\section*{The accelerating Airy packet}

For a particle of mass $m$ on a line and a constant $B>0$, the Berry--Balazs packet is
\begin{equation}\label{bb}
\psi(x,t)=\mathrm{Ai}\!\left[\frac{B}{\hbar^{2/3}}\left(x-\frac{B^3t^2}{4m^2}\right)\right]
\exp\!\left[\frac{iB^3t}{2m\hbar}\left(x-\frac{B^3t^2}{6m^2}\right)\right].
\end{equation}
It moves \emph{without spreading}, it \emph{solves the free equation}, its features \emph{follow a caustic} of straight trajectories, its density is \emph{held at rest} by the force $-B^3/(2m)$, and without that force it has the \emph{acceleration} $a=B^3/(2m^2)$. Each comment below attaches to one of these phrases or symbols.

The Airy function obeys $\mathrm{Ai}''(u)=u\,\mathrm{Ai}(u)$, is bounded for real $u$, and is given for complex $u$ by
\begin{equation}\label{airy}
\mathrm{Ai}(u)=\frac{1}{2\pi}\int e^{i(\kappa^3/3+\kappa u)}\,d\kappa ,
\end{equation}
taken from left to right along any line of constant $\mathrm{Im}\,\kappa>0$. An integral along the real axis means the limit of such lines. We use the scales
\begin{equation}\label{scales}
\ell=\frac{\hbar^{2/3}}{B},\qquad \tau=\frac{m\ell^2}{\hbar},\qquad s=\frac{x}{\ell},\qquad \xi=\frac{t}{\tau},
\end{equation}
in which the free Schr\"odinger equation reads
\begin{equation}\label{free}
i\,\partial_\xi\psi=-\tfrac12\,\partial_s^2\psi .
\end{equation}
Dots denote derivatives with respect to $\xi$ at fixed $s$.

\subsection*{1. At ``without spreading'': rigid acceleration fixes the profile}

\textbf{Problem.} Try $\psi=A(u)e^{i\phi(s,\xi)}$ with $u=s-q(\xi)$. Here $A$, $\phi$ and $q$ are real and smooth, and $A$ is bounded and has isolated zeros, at least one. Show that the acceleration is constant and, when it is positive, recover \eqref{bb}.

\textbf{Solution.} Insert the trial form in \eqref{free} and cancel $e^{i\phi}$. The imaginary part, multiplied by $A$, and the real part give
\begin{equation}
\partial_s\!\left[A^2(\partial_s\phi-\dot q)\right]=0,\qquad
A''=\left[2\dot\phi+(\partial_s\phi)^2\right]A .
\end{equation}
The first bracket is independent of $s$ and vanishes at a zero of $A$, so it vanishes everywhere. Hence $\phi=\dot q\,s+\chi(\xi)$: the flow velocity $\partial_s\phi$ equals the velocity of the pattern at every point. With $s=u+q$ the second equation becomes
\begin{equation}
\frac{A''}{A}=2\ddot q\,u+\left(2q\ddot q+\dot q^2+2\dot\chi\right).
\end{equation}
The left side depends on $u$ alone, so $\ddot q$ and the term in parentheses are constants.

The physical acceleration is $\ddot q\,\ell/\tau^2=\ddot q\,B^3/m^2$. When it is positive, choose $B$ so that $\ddot q=1/2$. Choose the origin of $u$ so that the term in parentheses vanishes, and the inertial frame and the origin of $x$ so that $q(0)=\dot q(0)=0$. Then $A''=uA$, and boundedness selects $\mathrm{Ai}$, since the second solution grows without bound as $u\to+\infty$. Also $q=\xi^2/4$ and $\dot\chi=-\xi^2/4$. Up to a constant factor,
\begin{equation}\label{psi0}
\psi_0=\mathrm{Ai}(u)\,e^{i(\xi s/2-\xi^3/12)},\qquad u=s-\frac{\xi^2}{4}.
\end{equation}
By \eqref{scales}, $\ell\xi^2/4=B^3t^2/(4m^2)$, $\xi s/2=B^3tx/(2m\hbar)$ and $\xi^3/12=B^6t^3/(12m^3\hbar)$. Thus \eqref{psi0} is \eqref{bb}, with $a=B^3/(2m^2)$.

\subsection*{2. At ``solves the free equation'': where the dispersion goes}

\textbf{Problem.} Write $\psi=(2\pi)^{-1}\int\hat\psi(k,\xi)e^{iks}\,dk$, with momentum $p=\hbar k/\ell$. Propagate $\mathrm{Ai}(s)$ mode by mode, and decide whether its norm is finite.

\textbf{Solution.} By \eqref{airy} the initial spectrum is $e^{ik^3/3}$. Equation \eqref{free} multiplies each mode by $e^{-ik^2\xi/2}$, so
\begin{equation}\label{phase}
\psi_0=\frac{1}{2\pi}\int e^{i\Phi}\,dk,\qquad \Phi=\frac{k^3}{3}-\frac{k^2\xi}{2}+ks .
\end{equation}
The substitution $k=\kappa+\xi/2$ completes the cube:
\begin{equation}\label{cube}
\Phi=\frac{\kappa^3}{3}+\kappa\left(s-\frac{\xi^2}{4}\right)+\frac{\xi s}{2}-\frac{\xi^3}{12}.
\end{equation}
With \eqref{airy} this gives \eqref{psi0} again. The quadratic phase of dispersion has been absorbed by a shift of the cubic, and what remains is a translation and a phase factor.

The spectrum has modulus $1$ for all $k$. By Plancherel's theorem $\psi_0$ is therefore not square integrable, and $|\psi_0|^2$ is a relative density.

\subsection*{3. At ``follow a caustic'': a parabola made of straight lines}

\textbf{Problem.} Find the trajectories on which $\Phi$ is stationary in $k$, their envelope, and the fringes that they produce.

\textbf{Solution.} The condition $\partial_k\Phi=0$ gives one ray for each $k$:
\begin{equation}\label{rays}
s=-k^2+k\xi,\qquad\text{that is,}\qquad x=-\frac{p^2}{B^3}+\frac{pt}{m}.
\end{equation}
Each ray is a free trajectory of constant momentum. Rewriting it as
\begin{equation}
s=\frac{\xi^2}{4}-\left(k-\frac{\xi}{2}\right)^2
\end{equation}
shows that free flight carries the initial parabola $s=-k^2$ of the phase plane into a translated copy of itself. The largest $s$ at a given time is $\xi^2/4$, where $\partial s/\partial k=0$. This envelope is the caustic $u=0$. The ray that touches it has $k=\xi/2$, or $p=mat$, so the caustic accelerates because ever faster rays take their turn at the front.

No real ray reaches $u>0$. Two rays, $\kappa=\pm\sqrt{-u}$, pass through each point with $u<0$. For them $\kappa^3/3+\kappa u=\mp\frac23(-u)^{3/2}$ and $\partial_k^2\Phi=\pm2\sqrt{-u}$. The method of stationary phase gives, for $u\to-\infty$,
\begin{equation}\label{fringes}
\mathrm{Ai}(u)\simeq\frac{\cos\!\left[\frac23(-u)^{3/2}-\frac{\pi}{4}\right]}{\sqrt{\pi}\,(-u)^{1/4}} .
\end{equation}
The phase difference of the two rays depends on $u$ alone, so every fringe keeps its distance from the caustic. Equation \eqref{fringes} puts the first zero at $-u=(9\pi/8)^{2/3}$, which is 2.320; the zero of $\mathrm{Ai}$ itself lies at 2.338. The leading maximum of the density lies 1.019$\,\ell$ behind the caustic.

\subsection*{4. At ``held at rest'': the sign and size of the force}

\textbf{Problem.} Add the potential $V=-Fx$ of a uniform force $F$. Construct its solutions from free ones, and find the force that stops the Airy pattern.

\textbf{Solution.} With $g=F\ell\tau/\hbar=Fm/B^3$ the equation is
\begin{equation}\label{forced}
i\,\partial_\xi\psi_F=-\tfrac12\,\partial_s^2\psi_F-gs\,\psi_F .
\end{equation}
For any solution $\psi$ of \eqref{free}, set
\begin{equation}\label{fall}
\psi_F(s,\xi)=\psi\!\left(s-\frac{g\xi^2}{2},\xi\right)e^{i(g\xi s-g^2\xi^3/6)} .
\end{equation}
In $i\partial_\xi\psi_F+\frac12\partial_s^2\psi_F$ the terms $\mp ig\xi\,\partial_s\psi$ cancel, the terms $\pm\frac12g^2\xi^2\psi$ cancel, and \eqref{free} removes the other derivatives. What is left is $-gs\,\psi_F$, as \eqref{forced} requires.

For $\psi=\psi_0$ the density is $\mathrm{Ai}^2[s-(1+2g)\xi^2/4]$, with physical acceleration $a+F/m$. It is at rest for $g=-1/2$, that is, for
\begin{equation}\label{force}
F=-ma=-\frac{B^3}{2m}.
\end{equation}
The total phase is then $\xi s/2+\xi^3/8-\xi^3/12-\xi s/2-\xi^3/24=0$, so $\psi_F=\mathrm{Ai}(s)$. This is the zero-energy stationary state in the potential $B^3x/(2m)$. The free packet is that state seen from a frame falling with the force, in which the classical turning point $x=0$ becomes the caustic.

\subsection*{5. At ``acceleration'': Ehrenfest's theorem is respected}

\textbf{Problem.} By Ehrenfest's theorem the mean position of a normalizable free packet with finite moments moves uniformly. Propagate $\mathrm{Ai}(s)e^{\varepsilon s}$ with $\varepsilon>0$, and compare its centroid and width with the motion of its pattern.

\textbf{Solution.} Putting $\kappa=k+i\varepsilon$ in \eqref{airy} shows that the initial spectrum is $e^{i(k+i\varepsilon)^3/3}$. Hence
\begin{equation}\label{spec}
\hat\psi_\varepsilon=e^{\varepsilon^3/3-\varepsilon k^2}
\exp\!\left[i\left(\frac{k^3}{3}-\varepsilon^2k-\frac{k^2\xi}{2}\right)\right].
\end{equation}
In the variable $k+i\varepsilon$ the Fourier integral is \eqref{phase} with $s$ replaced by $s+i\varepsilon\xi$, multiplied by $e^{\varepsilon s+i\varepsilon^2\xi/2}$. Equation \eqref{cube} then gives
\begin{equation}\label{finite}
\psi_\varepsilon(s,\xi)=\mathrm{Ai}(u+i\varepsilon\xi)
\exp\!\left[\varepsilon s-\frac{\varepsilon\xi^2}{2}+i\left(\frac{\xi s}{2}-\frac{\xi^3}{12}+\frac{\varepsilon^2\xi}{2}\right)\right],
\end{equation}
with the density
\begin{equation}\label{dens}
|\psi_\varepsilon|^2=|\mathrm{Ai}(u+i\varepsilon\xi)|^2\,e^{2\varepsilon u}\,e^{-\varepsilon\xi^2/2}.
\end{equation}

The momentum distribution is a Gaussian proportional to $e^{-2\varepsilon k^2}$. Its odd moments vanish, $\langle k^2\rangle=1/(4\varepsilon)$ and $\langle k^4\rangle=3/(16\varepsilon^2)$. Plancherel's theorem gives $\int|\psi_\varepsilon|^2ds=e^{2\varepsilon^3/3}/\sqrt{8\pi\varepsilon}$. Position acts on the spectrum as $i\partial_k$, which multiplies \eqref{spec} by $\varepsilon^2-k^2+k\xi-2i\varepsilon k$. The mean of this factor is $\langle s\rangle$ and the mean of its squared modulus is $\langle s^2\rangle$, so
\begin{equation}\label{moments}
\langle s\rangle=\varepsilon^2-\frac{1}{4\varepsilon},\qquad
\langle s^2\rangle-\langle s\rangle^2=\varepsilon+\frac{1}{8\varepsilon^2}+\frac{\xi^2}{4\varepsilon}.
\end{equation}
The centroid is at rest and the width grows. As $\varepsilon\to0$ the density \eqref{dens} tends to $\mathrm{Ai}^2(u)$ at each point while the centroid recedes to $-\infty$. The acceleration thus belongs to the pattern, and the limiting packet has no centroid to which the theorem could apply.

The last factor in \eqref{dens} is the weight $e^{-2\varepsilon k^2}$ of the ray $k=\xi/2$ that currently touches the caustic. The front fades as the supply of fast rays runs out. This factor falls to $1/e$ at $\xi_e=\sqrt{2/\varepsilon}$, when the caustic has advanced by $\ell/(2\varepsilon)$.

\subsection*{6. At $m$ and $t$: their meaning in a fast electron beam}

\textbf{Problem.} Independent electrons of kinetic energy $E_k$ travel along $z$. Disregard spin and describe them by a scalar wave $\Psi$ that obeys the stationary Klein--Gordon equation in a potential energy $V(x,y)$. Reduce this to a Schr\"odinger equation, and bound the phase error of the reduction for $V=0$.

\textbf{Solution.} With $E=E_k+m_ec^2=\gamma m_ec^2$ the wave equation is
\begin{equation}
\hbar^2c^2\nabla^2\Psi+\left[(E-V)^2-m_e^2c^4\right]\Psi=0 .
\end{equation}
Write $\Psi=\psi\,e^{iKz}$, where $\hbar cK=\sqrt{E_k(E_k+2m_ec^2)}$. Keep terms of first order in $V/E$, and drop $\partial_z^2\psi$, which is the paraxial approximation. Division by $2E$ leaves
\begin{equation}\label{parax}
i\hbar v\,\partial_z\psi=-\frac{\hbar^2}{2\gamma m_e}\left(\partial_x^2+\partial_y^2\right)\psi+V\psi,
\qquad v=\frac{\hbar K}{\gamma m_e}.
\end{equation}
The preceding results therefore hold for each transverse coordinate with $t=z/v$ and $m=\gamma m_e$. The scaled time and the shift of the caustic become
\begin{equation}\label{shift}
\xi=\frac{z}{z_0},\qquad z_0=v\tau=K\ell^2,\qquad \Delta(z)=\frac{z^2}{4K^2\ell^3}.
\end{equation}
At given $\ell$ and $v$, using the rest mass for $m$ would overstate $\Delta$ by the factor $\gamma^2$.

For $V=0$, a mode of transverse wave number $Q<K$ has the axial wave number $\sqrt{K^2-Q^2}$, which \eqref{parax} replaces by $K-\frac{1}{2}Q^2/K$. Over a distance $z$ the phases differ by
\begin{equation}\label{error}
\delta=\frac{1}{2}\frac{zQ^4}{K\left(K+\sqrt{K^2-Q^2}\right)^2}\le\frac{1}{2}\frac{zQ^4}{K^3}.
\end{equation}

\subsection*{7. At $B$: a holographic mask sets its value}

\textbf{Problem.} A thin mask with coordinates $X,Y$ has the amplitude transmission
\begin{equation}
T=\tfrac12(1+\cos\Theta),\qquad \Theta=\frac{2\pi X}{d}+\frac{X^3+Y^3}{3w^3},
\end{equation}
with carrier period $d$ and cubic length $w$. It is lit by the amplitude $e^{-(X^2+Y^2)/W^2}$ and stands in the front focal plane of an ideal lens of focal length $f$, without aberration or image rotation. Find the Airy beam in the field-free space behind the back focal plane $z=0$.

\textbf{Solution.} By the Fourier property of a paraxial lens, an amplitude $U(X,Y)$ in the front focal plane produces in the back focal plane a wave proportional to
\begin{equation}
\iint U(X,Y)\,e^{-iK(xX+yY)/f}\,dX\,dY .
\end{equation}
A mask point at radius $R$ thus supplies a mode with $Q=KR/f$. The transmission $T=\frac12+\frac14e^{i\Theta}+\frac14e^{-i\Theta}$ yields three diffraction orders. Take the order $e^{-i\Theta}$, whose integral factorizes in $X$ and $Y$. With $k=-X/w$ the $X$ integrand is
\begin{equation}
\exp\!\left[\frac{ik^3}{3}-\frac{w^2}{W^2}k^2+ik\left(\frac{Kwx}{f}+\frac{2\pi w}{d}\right)\right],
\end{equation}
and the $Y$ integrand has the same form without the carrier term. Comparison with \eqref{spec} identifies
\begin{equation}\label{design}
\ell=\frac{f}{Kw},\qquad B=\hbar^{2/3}\frac{Kw}{f},\qquad \varepsilon=\frac{w^2}{W^2}.
\end{equation}
Since \eqref{parax} separates for $V=0$, this order propagates as
\begin{equation}\label{beam}
\psi\propto\psi_\varepsilon\!\left(\frac{x-x_c}{\ell},\xi\right)\psi_\varepsilon\!\left(\frac{y-y_c}{\ell},\xi\right),
\end{equation}
where $x_c=-(2\pi w/d+\varepsilon^2)\ell$ and $y_c=-\varepsilon^2\ell$. The shift along each axis and the fading distance $z_e=z_0\xi_e$ are
\begin{equation}\label{range}
\Delta=\frac{Kw^3z^2}{4f^3},\qquad z_e=\frac{\sqrt{2}\,Wf^2}{Kw^3}.
\end{equation}
The pattern moves along the diagonal by $\sqrt{2}\Delta$. Wider illumination lengthens $z_e$ and leaves the curvature unchanged.

By \eqref{moments} the centroid of this order lies at $x=-D$, with $D=\ell\,[2\pi w/d+1/(4\varepsilon)]$. The order $e^{i\Theta}$ is its image under $(x,y)\to(-x,-y)$. The undiffracted order is centred on the axis and lacks the cubic phase, so the calculation that led to \eqref{moments} gives it the variance $\ell^2[\varepsilon+\xi^2/(4\varepsilon)]$ along each axis.

\subsection*{8. The packet as a 200 keV electron beam}

\textbf{Problem.} Electrons of 200 keV pass through a model instrument with these assumed parameters: focal length 50 mm, carrier period 100 nm, cubic length 2~$\mu$m and illumination radius 10~$\mu$m. Follow the leading lobe of the order \eqref{beam}, taken by itself, up to a distance of 2.0 mm. Check the separation of the orders and the paraxial phase error, and find the electric field that straightens the caustic.

\textbf{Solution.} The Lorentz factor is 1.391, the speed is 0.695$\,c$, and the wavelength $2\pi/K$ is 2.508 pm. Equations \eqref{design} and \eqref{shift} give a transverse scale $\ell$ of 9.98 nm, an axial scale $z_0$ of 0.249 mm and a cutoff $\varepsilon$ of 0.040. From \eqref{dens} at $z=0$, the leading lobe has a full width at half maximum of 16.6 nm along each axis.

The acceleration along each axis, $a=\hbar^2/(2\gamma^2m_e^2\ell^3)$, is 3.48 nm/ps$^2$; the rest mass would have given a value 1.94 times as large. The fading distance $z_e$ is 1.76 mm, at which the caustic has shifted by 125 nm along each axis.

Maximizing \eqref{dens} over the leading lobe gives its position $u_*(\xi)$ and its shift $\Delta+\ell\,[u_*(\xi)-u_*(0)]$. By \eqref{beam}, the peak intensity is proportional to the square of that maximum. In the table the shifts are per axis and the intensity is relative to its value at $z=0$.

\begin{center}
\begin{tabular}{cccc}
\hline
$z$ (mm) & caustic shift (nm) & lobe shift (nm) & peak intensity\\
\hline
0.5 & 10.0 & 10.0 & 0.862\\
1.0 & 40.1 & 40.0 & 0.553\\
1.5 & 90.2 & 89.9 & 0.264\\
2.0 & 160.3 & 159.8 & 0.094\\
\hline
\end{tabular}
\end{center}

At each of these distances the shift of the model's lobe agrees with the Berry--Balazs parabola to better than 1 nm, while the centroid stays where it was.

The plot compares the intensity of the order \eqref{beam} along the diagonal $x-x_c=y-y_c$ with rigid motion on the parabola, at $z=0$, 1.0, 1.5 and 2.0 mm, for $\ell$ of 9.98 nm and $\varepsilon$ of 0.040. The points mark the initial position of the peak advanced by $\Delta(z)$, drawn at the tabulated peak intensities. The leading lobe stays on these points and nearly keeps its width, while its height falls to 0.094 of the initial value.

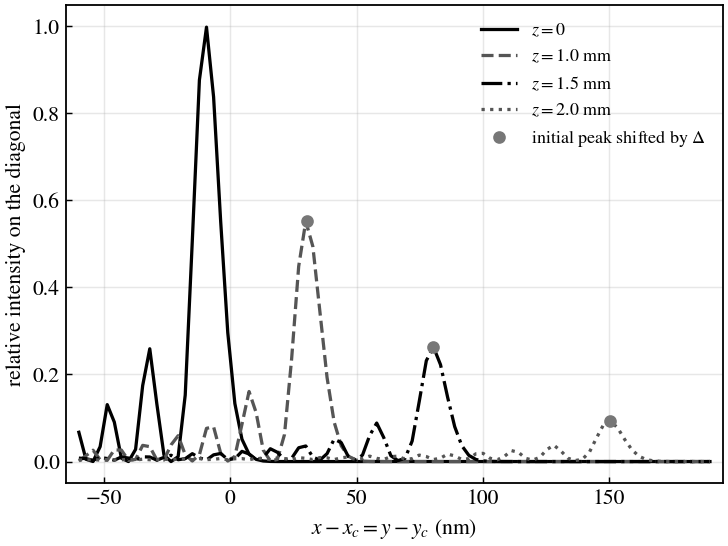

The centroids of the Airy order and the undiffracted order are 1.32~$\mu$m apart. At 2.0 mm their root-mean-square widths are 219 nm and 200 nm. Since the widths grow with $z$, the separation exceeds three times their sum over the whole range. The mask region $R\le R_m$, with $R_m/W$ chosen as 2, supplies all but the fraction $e^{-2R_m^2/W^2}$ of the intensity of the order. For its modes $Q\le KR_m/f$, and \eqref{error} bounds the phase error over this range by 64~$\mu$rad.

Finally, an electron has charge $-e$, so the force \eqref{force} along each axis requires a uniform electric field in $z>0$ with the positive components
\begin{equation}
\mathcal{E}_x=\mathcal{E}_y=\frac{\gamma m_ea}{e}=\frac{\hbar^2}{2e\gamma m_e\ell^3},
\end{equation}
each equal to 27.6 kV/m. By \eqref{fall} the density in this field is \eqref{dens} with $u$ replaced by $s$. The caustic then runs parallel to the axis and the fading factor $e^{-\varepsilon\xi^2/2}$ is unchanged. In the limit of wide illumination, $\varepsilon\to0$, the paraxial intensity of the order \eqref{beam}, taken by itself, becomes proportional to $\mathrm{Ai}^2[(x-x_c)/\ell]\,\mathrm{Ai}^2[(y-y_c)/\ell]$ in every plane $z\ge0$.